Dear colleague,

The evaporating surface of a thin liquid film has a finite conductance h_i, and no thinning of the film raises the total conductance above it. I derive h_i here, follow it to both ends of the accommodation coefficient and of the latent heat, and put in numbers for your thin-film evaporator at 56 °C. For the coolant I use a model fluid in the place of FC-72. Its properties are all assumed, so the numbers below belong to the model and not to FC-72.

1. PREMISES AND CONVENTIONS

The vapour is an ideal gas at pressure p and temperature T, and it is saturated there. The liquid surface is flat and has temperature T + ΔT. The heat flux q counts latent heat and is positive for evaporation. The latent heat h_fg is per unit mass and constant between T and T + ΔT. M is the molar mass, R_s = R/M, and ρ_v = p/(R_s T). One accommodation coefficient a, with 0 < a ≤ 1, serves for evaporation and condensation. Molecules that approach the surface have a Maxwell distribution at T, shifted by the drift speed u of the vapour away from the surface. This last premise is Schrage's closure.

Three abbreviations keep the formulas short:

Λ = h_fg/(R_s T),   K = Λ − 1/2,   φ = 2a/(2 − a).

2. THE INTERFACIAL COEFFICIENT

In vapour at rest, the mass flux that strikes the surface is

j_v = p/√(2πR_s T).

With drift, let s = u/√(2R_s T). Integration over the molecules that move towards the surface gives the flux Γ(s) j_v, where

Γ(s) = exp(−s²) − √π s erfc(s) = 1 − √π s + s² + …

The liquid emits a j_e, with j_e = p_e/√(2πR_s(T + ΔT)). Here p_e is the vapour pressure in equilibrium with liquid at T + ΔT and pressure p. The net mass flux m is therefore

m = a [j_e − Γ(s) j_v].

But m is also ρ_v u, which equals 2√π s j_v. To first order in s, Γ j_v is thus j_v − m/2. Put this into the balance and collect m:

m (1 − a/2) = a (j_e − j_v),   so   m = φ (j_e − j_v).

The drift has turned a into φ.

Next comes the dependence on temperature. Equality of the chemical potentials, with h_fg constant, gives

ln(p_e/p) = Λθ/(1 + θ),   θ = ΔT/T.

The emitted flux also carries the factor 1/√(1 + θ). Hence

j_e/j_v − 1 = J(θ) = exp[Λθ/(1 + θ)]/√(1 + θ) − 1 = Kθ + …

The heat flux is h_fg m, and its slope in ΔT is h_i = φ h_fg j_v K/T. Written out, this is

h_i = [2a/(2 − a)] (ρ_v h_fg²/T) √[M/(2πRT)] [1 − p/(2ρ_v h_fg)].

The last bracket is 1 − 1/(2Λ). It comes from the factor 1/√(1 + θ) in the emitted flux.

3. DIMENSIONAL ANALYSIS

The list h_i, p, T, R_s, h_fg, a has six members. Their dimensions have rank three: p, T and h_fg are independent, and the others follow from them. Three dimensionless groups remain, and the result connects them:

h_i T/[p √(R_s T)] = φ Λ(Λ − 1/2)/√(2π).

At fixed T, M, Λ and a, h_i is proportional to p. At fixed p, T, a and molar latent heat, Λ is fixed as well, and h_i varies as M^(−1/2): heavy molecules carry the same molar heat more slowly.

The model fluid has these assumed values: p = 100 kPa at saturation, M = 340 g/mol and h_fg = 90 J/g. With T = 329.15 K they give Λ = 11.2. For a = 1 the result is

h_i = 260 W/(cm² K).

4. SMALL AND LARGE ACCOMMODATION COEFFICIENT

For small a,

φ = a (1 + a/2 + …).

The drift enters through the correction a/2. Near a = 1, with b = 1 − a,

φ = 2 (1 − 2b + 2b² − …).

The two straight lines φ = a and φ = 2 − 4b meet at a = 2/3. I take this as the crossover. There φ = 1, while both lines give 2/3. The local exponent d ln φ/d ln a = 2/(2 − a) climbs from 1 to 2 over the whole range, so a change in a near unity counts twice in h_i.

5. SMALL AND LARGE LATENT HEAT

For large Λ the conductance grows as Λ², with the relative correction −1/(2Λ). In the model fluid this correction amounts to 4.47 percent of the leading term.

For small Λ the formula tends to Λ(Λ − 1/2) → −Λ/2, with relative correction −2Λ. The magnitudes of the two leading laws, Λ² and Λ/2, meet at Λ = 1/2, where h_i passes through zero. Below that value the factor 1/√(1 + θ) outweighs the rise of the vapour pressure, and a warmer surface emits less. This is a formal limit of the stated premises.

To vary the operating temperature, move along the saturation curve, keep h_fg constant and drop the liquid volume from the Clapeyron equation. Then d ln p/d ln T = Λ, and Λ itself varies as 1/T. Differentiation of the formula in section 3 gives

d ln h_i/d ln T = (4Λ² − 12Λ + 3)/(4Λ − 2) = Λ − 5/2 + O(1/Λ).

The slope vanishes at Λ = (3 + √6)/2 = 2.72. For larger Λ, h_i rises with the saturation temperature. The model fluid lies on that side, and its h_i gains 2.62 percent per kelvin.

6. SMALL AND LARGE SUPERHEAT

Two effects bend the line q = h_i ΔT at second order. The first is the curvature of J:

J = Kθ (1 + cθ + …),   c = (4Λ² − 12Λ + 3)/(8Λ − 4).

Compare this with section 5: c is half the logarithmic slope of h_i along the saturation curve. The reason is that h_i is proportional to the first derivative of p/√T, and the curvature of J to the second.

The other effect is the s² term in Γ. With it the balance reads m = φ j_v (J − s²), and s = φJ/(2√π) at leading order. Together,

q = h_i ΔT [1 + C ΔT/T + …],   C = c − φ²K/(4π).

The drift term falls as a² for small a, and C then tends to c. At a = 1 the drift term is K/π. In the model fluid c = 4.32 and K/π = 3.40, so the drift removes more than half of the curvature and leaves C = 0.917. For an assumed a of 0.1, C is 4.31. At a surface superheat of 5 K the second-order term C ΔT/T is 1.4 percent for a = 1 and 6.5 percent for a = 0.1. At a = 1, C changes sign at Λ = 6.24, and it is positive for the larger Λ of the model fluid.

At the other end, for s ≫ 1, the return flux dies out:

Γ(s) → exp(−s²)/(2s²),   m → a j_e − a j_v exp(−s²)/(2s²).

The coefficient has gone back from φ to a, because no molecules return. This too is a formal limit of the closure. The two laws m = φJ j_v and m = a(J + 1) j_v meet at J = (2 − a)/a. For a = 1 that means J = 1, a doubling of the emitted flux, and the model fluid reaches it at ΔT = 22.9 K.

7. THIN AND THICK FILMS

Let the film have thickness δ and thermal conductivity k, with conduction straight across it. Refer the total conductance U to the superheat ΔT_w of the wall over the vapour. The two resistances add:

1/U = 1/h_i + δ/k.

Both terms are positive, so U < h_i. This is the cap. With δ* = k/h_i, the two regimes are

δ ≪ δ*:   U = h_i (1 − δ/δ* + …),
δ ≫ δ*:   U = (k/δ) (1 − δ*/δ + …).

The crossover lies at δ = δ*, where U = h_i/2. Since δ* varies as 1/φ, a poor accommodation coefficient moves it to thicker films.

I assume k = 0.06 W/(m K) and compare three assumed values of a. The last entry in each line is U for a film of 1000 nm.

a = 1:   h_i = 260 W/(cm² K),   δ* = 0.0231 µm,   U = 5.86 W/(cm² K)
a = 0.1:   h_i = 13.7 W/(cm² K),   δ* = 0.439 µm,   U = 4.17 W/(cm² K)
a = 0.01:   h_i = 1.31 W/(cm² K),   δ* = 4.60 µm,   U = 1.07 W/(cm² K)

From the first line to the second, h_i falls by more than a factor of ten, but U keeps more than half of its value. At a = 1 this film is limited by conduction; at a = 0.01 it is limited by the surface.

Total conductance U is plotted against the film thickness δ for the three values of a, with the model fluid at 56 °C, k = 0.06 W/(m K) and no attraction by the wall. Towards thin films each curve levels off at its own cap h_i, and towards thick films all three approach the conduction line k/δ. The smaller a is, the lower the cap and the thicker the film at which the curve bends.

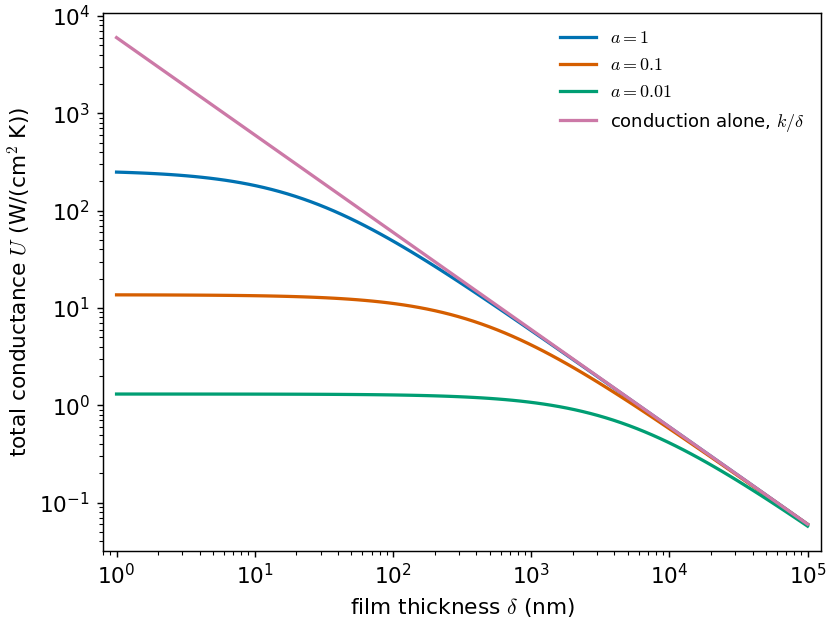

The film also straightens the curve of section 6. With B = δ/δ*, the surface receives the share 1/(1 + B) of the wall superheat at first order. Solving the two flux laws together to second order gives

q = U ΔT_w [1 + C ΔT_w/(T(1 + B)²) + …].

A film with δ = δ* thus keeps a quarter of the relative curvature.

8. THE ULTRATHIN END

So far the liquid has had the pressure of the vapour. Now let attraction by the wall lower the liquid pressure to p − Π, with Π = A/(6πδ³) and A > 0. The liquid density ρ_l is constant. Its chemical potential per unit mass falls by Π/ρ_l, which subtracts Π/(ρ_l R_s T) from J at first order. Evaporation then starts at the offset

ΔT_Π = Π/(ρ_l R_s K),

and the flux becomes q = U(ΔT_w − ΔT_Π). At a given wall superheat it vanishes at the thickness

δ₀ = [A/(6π ρ_l R_s K ΔT_w)]^(1/3).

Divide the flux by the cap h_i ΔT_w, and write x = δ/δ* and ε = δ₀/δ*:

q/(h_i ΔT_w) = (1 − ε³/x³)/(1 + x).

Setting the derivative to zero gives x⁴ = ε³(3 + 4x). For ε ≪ 1 the best thickness and the peak are

x_m ≈ (3ε³)^(1/4),   q_max/(h_i ΔT_w) ≈ 1 − (4/3) x_m.

Thus thinning helps down to δ_m = x_m δ* and harms below it. The shortfall from the cap varies as ε^(3/4), and so as ΔT_w^(−1/4) and as φ^(3/4).

I assume A = 10⁻²⁰ J and ρ_l = 1600 kg/m³, and take ΔT_w = 1 K and a = 1. Then δ₀ = 1.08 nm and δ* = 23.1 nm. The full quartic puts the peak at δ_m = 3.19 nm, with a flux of 84.4 percent of the cap. The leading formula gives 82.3 percent.

9. WHAT YOUR MEASUREMENT CAN RESOLVE

Suppose you know δ, k and the vapour state, and infer a from U in the linear regime without the wall attraction of section 8. Differentiation of 1/U = 1/h_i + δ/k gives, for small relative errors,

Δa/a = (1 − a/2)(1 + δ/δ*) ΔU/U.

The first factor undoes the drift enhancement, and the second is the price of the conduction resistance. For the 1000 nm film and a relative error of 5 percent in U, the formula returns 111 percent at a = 1, 15.6 percent at a = 0.1 and 6.06 percent at a = 0.01. The first figure exceeds a itself, so it lies outside the small-error premise: that film does not determine an a near unity.

An error Δδ in the thickness enters separately. At fixed U it changes h_i by the fraction Δδ/δ*, whatever the thickness of the film. For a near unity, δ* therefore sets the scale for both demands: films not much thicker than δ*, and a thickness error well below it. If you vary δ and plot 1/U against it, the slope is 1/k and the intercept is 1/h_i. From the intercept you obtain φ, and then a = 2φ/(2 + φ).